An exciton with twice the electron's mass ($m/M=0.5$) sits in a two-dimensional Fermi sea. You are computing its spectrum with an ansatz that allows one electron-hole pair: a rigid exciton, with no repulsion between electrons. For each hole $q$, the solver sums $1/(E-D_{kq}+i\eta)$ over empty states $k$, where

$$D_{kq}=\frac{\hbar^2|q-k|^2}{2M}+\frac{\hbar^2(k^2-q^2)}{2m}.$$

**Need:** one fine mesh, fixed relative to the direction of $q$, that contains every zero of $E-D_{kq}$ for $0<E\le E_F$ and every hole in the sea, with at least $0.1E_F$ to spare.

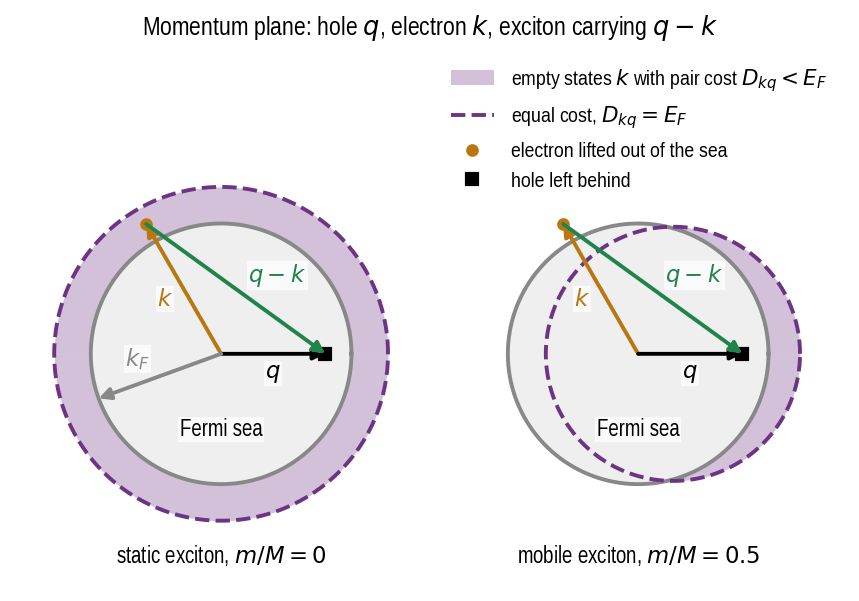

**What the mesh must cover.** As $E$ rises to $E_F$, the zeros sweep through the purple region and finish on its dashed edge. The orange electron shows what exciton mass does to that region. In the right panel its green arrow is about 1.7 grey radii long, so recoil alone costs $0.5\times1.7^2\approx1.4E_F$. The same electron and hole have no recoil cost on the left. Compare where the orange dot lies relative to the purple in the two panels: at $m/M=0.5$, recoil is costly enough to clear the side opposite the hole, so the mesh can be directional.

**Angle.** Find the two tips of the right-hand crescent, where the dashed and grey circles cross. Their angle $\theta$ from $q$ is the half-width needed for this hole. Setting $k=k_F$ and $D_{kq}=E_F$ gives, with $s=q/k_F$,

$$\cos\theta=\frac{1-s^2}{2s}.$$

Read $s$ from the black square and check the result against the tips. Deeper holes need a narrower sector, and below $s\approx0.41$ the crescent is gone. The widest case is a hole at the Fermi edge, with $\theta=90^\circ$.

**Radius.** The crescent reaches farthest along $q$. This reach also peaks for a hole at the Fermi edge, where it is $1.39k_F$.

**Choice:** a fine mesh over $k_F<k<1.5k_F$ and $|\theta|\le100^\circ$, with $\eta=0.02E_F$.

| Mesh boundary | Lowest pair cost there | Margin above $E_F$ |
|---|---:|---:|
| outer arc, $k=1.5k_F$ | $1.375E_F$ | $0.375E_F$ |
| sides, $\theta=\pm100^\circ$ | $1.17E_F$ | $0.17E_F$ |

The sides set the overall margin, which is more than eight times $\eta$. At equal point density, the sector uses 56% of the points of a full ring.

**What the settings do.** The sector controls where the poles are resolved; it is not the momentum cutoff. A coarser mesh must continue over the remaining angles and out to energies far above the trion binding energy, because the contact attraction is fixed there. Reducing $\eta$ sharpens the poles and calls for finer spacing inside the sector, but leaves its outline alone. Changing $m/M$ does move the outline. For a Fermi-edge hole, the cheapest electron directly opposite costs $4(m/M)E_F$. Below $m/M=0.25$ the purple therefore closes into a ring, and the fine mesh must cover all angles. Only in the static limit does $D_{kq}$ lose its angle dependence, so that a radial mesh is enough.